Optimum wafer gap for batch throughput in hot-wall low-pressure CVD

Conventions and premises

• Wafers of radius R and thickness t stand coaxially in a hot tube. The gap d is the free distance between facing wafers, so the pitch is d + t.
• The load has fixed length L and holds N wafers and N gaps: N(d + t) = L. A dummy disc outside L closes the last gap.
• Film grows on both faces of every wafer. h is the film thickness on one face at the wafer edge, with h ≪ d.
• Temperature T and total pressure p are the same throughout the load. The feed keeps the silicon source at the same mole fraction x at the rim of every gap.
• The source is dilute and carries one Si atom per molecule. It is consumed at a surface by a first-order reaction with flux k c, where c is its number density and k does not depend on p. There is no gas-phase reaction and no net flow inside the gaps.
• Diffusion is molecular: D = Π/p, with Π fixed at given T and gas composition.
• The film contains n silicon atoms per volume, all from the source.
• The overhead time t₀ per batch covers everything except deposition. It depends on neither d nor N.

Problem 1. Source profile in a gap

Find the steady density c(r) between two wafers when its value at the rim r = R is c₀. Take kd/(2D) ≪ 1 and d ≪ R.

Solution

Take a ring of the gap between r and r + dr. Diffusion brings in, net,

D d (1/r) d/dr(r dc/dr) · 2πr dr.

The two wafer faces consume 2kc · 2πr dr. In steady state the two are equal:

(1/r) d/dr(r dc/dr) = (2k/(Dd)) c.

This balance uses one density for the whole height of the gap. To check that step, measure z from the midplane and solve the full diffusion equation with

c ∝ I₀(κr) cos(κz).

I₀ is the modified Bessel function of order zero. The radial part of the Laplacian contributes +κ²c and the axial part −κ²c, so the sum vanishes. At the wall z = d/2 the diffusive flux equals the reaction flux:

Dκ sin(κd/2) = k cos(κd/2).

With q = κd/2 and β = kd/(2D) this reads q tan q = β. For β ≪ 1 the lowest root is q² = β to leading order, hence κ² = 4β/d² = 2k/(Dd). This is the coefficient of the ring balance. The density at the wall differs from that at the midplane by the factor cos q = 1 − β/2 to leading order, so one density per radius suffices.

The second radial solution, K₀, diverges at r = 0 and is excluded. The rim condition fixes the amplitude:

c(r)/c₀ = I₀(φr/R)/I₀(φ),  φ² = 2kR²/(Dd).

The growth rate is proportional to c, so the film thickness has the same profile.

Problem 2. The uniformity limit on growth rate

The film at the wafer centre may be thinner than at the edge by at most the fraction δ of the edge value. The temperature is fixed and the pressure is adjustable. Find the largest edge growth rate G as a function of d.

Solution

Since I₀(0) = 1, the centre-to-edge thickness ratio is 1/I₀(φ). The tolerance requires

1 − 1/I₀(φ) ≤ δ.

I₀ rises with φ > 0, so the condition is φ ≤ φₘ, where

I₀(φₘ) = 1/(1 − δ).

Insert D = Π/p into φ²:

φ² = 2kR²p/(Πd).

The highest permitted pressure is therefore

p(d) = φₘ² Π d/(2kR²).

The source density at the rim is c₀ = xp/(k_B T), and the edge growth rate is G = kc₀/n. At the highest permitted pressure

G = B d,  B = φₘ² x Π/(2R² n k_B T).

The rate constant k has cancelled. It sets the pressure at which the limit is reached, but not the limiting growth rate.

For small δ use I₀(φ) = 1 + φ²/4 + … . Then φₘ² = 4δ to leading order, and

B = 2δxΠ/(R² n k_B T) to leading order in δ.

At fixed gas composition and temperature, B is thus proportional to δ in this order, and to 1/R² at any permitted δ.

Problem 3. Throughput of a fixed-length load

Write the number of wafers processed per time, Θ, as a function of d when the reactor runs at the uniformity limit. Treat N as continuous. How does Θ behave for small and for large gaps?

Solution

The load holds N = L/(d + t) wafers. Deposition takes h/G = h/(Bd), and a full batch takes t₀ + h/(Bd). Hence

Θ(d) = L / [(d + t)(t₀ + h/(Bd))].

The two ends of this function are

d → 0: Θ → LBd/(th),
d → ∞: Θ → L/(t₀d).

Both tend to zero. With a narrow gap many wafers share a long deposition. With a wide gap the deposition is short, but few wafers share the overhead.

Problem 4. The optimum gap

Find the gap that maximises Θ, and show that the maximum is global for G = Bd.

Solution

L is fixed, so minimise the denominator

J(d) = (d + t)(t₀ + h/(Bd)).

Multiply out:

J = t₀d + th/(Bd) + tt₀ + h/B.

The first two terms depend on d. Define d_opt by d_opt² = th/(Bt₀). Then

t₀d + th/(Bd) = (t₀/d)(d² + d_opt²) = (t₀/d)(d − d_opt)² + 2t₀d_opt.

Since 2t₀d_opt = 2√(tt₀h/B), the constant terms combine into a square:

J = [√(tt₀) + √(h/B)]² + (t₀/d)(d − d_opt)².

The last term is never negative and vanishes at d = d_opt alone. Therefore

d_opt = √(th/(Bt₀)),

Θ_max = L/[√(tt₀) + √(h/B)]².

The derivative dJ/dd = t₀(1 − d_opt²/d²) is negative below d_opt and positive above it. So Θ rises up to d_opt and falls beyond it.

The load length drops out of d_opt: a longer load raises Θ by the same factor at every gap. With B from Problem 2, d_opt is proportional to R when t, h, t₀, δ, x, T and the gas composition are held fixed.

Problem 5. Time balance and the cost of a different gap

(a) Compare deposition time and overhead time at the optimum.
(b) Find Θ/Θ_max for a gap d = y d_opt.
(c) The film thickness is raised fourfold and the gap is optimised again. What happens to the deposition time?

Solution

(a) From the definition of d_opt, h/B = t₀d_opt²/t. The deposition time at the optimum is

h/(Bd_opt) = t₀d_opt/t.

So deposition time : overhead time = gap : wafer thickness. Time and length are divided in the same proportion.

(b) Put s = d_opt/t. Then h/B = tt₀s², and

J(y d_opt) = tt₀[1 + s² + s(y + 1/y)].

At y = 1 the bracket is (1 + s)². Hence

Θ/Θ_max = (1 + s)²/[1 + s² + s(y + 1/y)].

The expression is unchanged when y is replaced by 1/y. A gap too wide by some factor costs as much as a gap too narrow by the same factor, as long as G = Bd holds at both.

(c) d_opt is proportional to √h, so the gap doubles. By (a) the deposition time doubles as well: four times the thickness is grown at twice the rate.

Problem 6. A pressure ceiling

The reactor may not exceed the pressure pₘ. Find the optimum gap with this second limit on growth rate.

Solution

The uniformity limit asks for the pressure p(d) of Problem 2, which is proportional to d. It reaches pₘ at

d_c = 2kR²pₘ/(φₘ²Π).

For d ≤ d_c the ceiling is inactive and G = Bd.

For d > d_c the pressure stays at pₘ. Then φ² = 2kR²pₘ/(Πd) lies below φₘ², so the tolerance is met, and the growth rate stays at Bd_c. The throughput is

Θ = L/[(d + t)(t₀ + h/(Bd_c))],

which falls as d grows. A gap above d_c is therefore never the best choice.

Below d_c the result of Problem 4 applies: Θ rises until d_opt. Together,

best gap = smaller of d_opt and d_c.

The formula d_opt = √(th/(Bt₀)) gives the best gap when d_opt ≤ d_c.

Problem 7. A 100 nm nitride film on 200 mm wafers

A silicon nitride film of edge thickness h = 100 nm is deposited on wafers of diameter 200 mm and thickness t = 0.725 mm. The conditions are:

• load length L = 800 mm, overhead t₀ = 3600 s
• tolerance δ = 0.01
• T = 1000 K, source mole fraction x = 0.1, pressure ceiling pₘ = 800 Pa
• source SiH₂Cl₂ with molecular mass m = 101 amu, in NH₃

The model parameters are assumed:

• Π = pD = 10 Pa m²/s
• k = 0.1 mm/s
• n = 4 × 10²² cm⁻³

Find the best gap, the pressure, the growth rate and the throughput. Check the premises, then choose a whole number of wafers.

Solution

Step 1: uniformity. The equation I₀(φₘ) = 1/(1 − δ) gives φₘ = 0.201. With R = 100 mm,

B = φₘ²xΠ/(2R²nk_BT) = 3.65 × 10⁻⁹ s⁻¹.

Step 2: gap.

d_opt = √(th/(Bt₀)) = 2.349 mm.

The leading-order form of B gives 2.358 mm.

Step 3: operating point. The pressure at the uniformity limit is p(d_opt) = 473 Pa. The edge growth rate is Bd_opt = 30.9 nm per hour. Deposition takes 3.24 h and the whole batch 4.24 h. The ratio of deposition time to overhead is 3.24, equal to d_opt/t as Problem 5 requires.

Step 4: premises.

Pressure ceiling: d_c = 3.97 mm exceeds d_opt, so the ceiling is inactive.

Density across the gap: β = kd_opt/(2D) = 5.56 × 10⁻⁶, far below 1, so one density per radius suffices.

Molecular diffusion: define a free path ℓ by D = v̄ℓ/3, with mean thermal speed v̄ = √(8k_BT/(πm)). Then ℓ = 0.138 mm, less than a tenth of the gap. This is the criterion used here for D = Π/p. Because p is proportional to d along the uniformity limit, ℓ/d varies as 1/d².

Step 5: throughput. With continuous N,

N = L/(d_opt + t) = 260.2,
Θ_max = 61.37 wafers per hour.

Three gaps on the uniformity limit compare as follows. All three lie below d_c and have ℓ < d/10.

d/d_opt | d (mm) | p (Pa) | deposition (h) | wafers per hour
0.8 | 1.88 | 379 | 4.05 | 60.82
1 | 2.35 | 473 | 3.24 | 61.37
1.5 | 3.52 | 710 | 2.16 | 59.58

The widest of the three gaps has the shortest deposition, yet its throughput is below the maximum because the load holds fewer wafers.

Throughput Θ is plotted against the gap d for continuous N, with and without the pressure ceiling pₘ = 800 Pa; h = 100 nm, t = 0.725 mm, L = 800 mm, t₀ = 3600 s and the other data of this problem are held fixed. Both curves share the flat maximum at d_opt = 2.35 mm and separate at d_c = 3.97 mm, beyond which the throughput falls more steeply with the ceiling than without it.

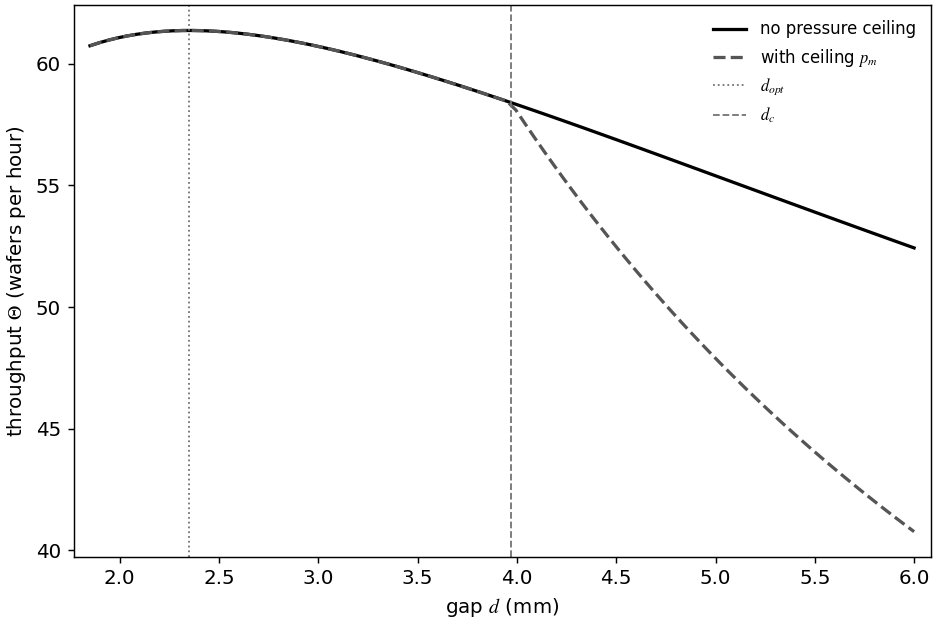

Step 6: whole wafers. At fixed N, the batch time h/(Bd) + t₀ falls as d grows. The best gap for a whole N therefore fills the load: d = L/N − t. Along this relation N falls steadily with d, so Θ has a single peak in N as well. The best whole number is one of the two neighbours of L/(d_opt + t):

N = 260: d = 2.352 mm, Θ = 61.3670 wafers per hour
N = 261: d = 2.340 mm, Θ = 61.3668 wafers per hour

The first is larger. The model load therefore takes 260 wafers with a gap of 2.352 mm. Its pressure, from p(d), is 474 Pa, below the ceiling. The film is 100 nm thick at the edge and 99 nm at the centre.

These values belong to the model with the assumed Π, k and n. Within its premises, the gap follows from d_opt = √(th/(Bt₀)), adjusted to a whole number of wafers.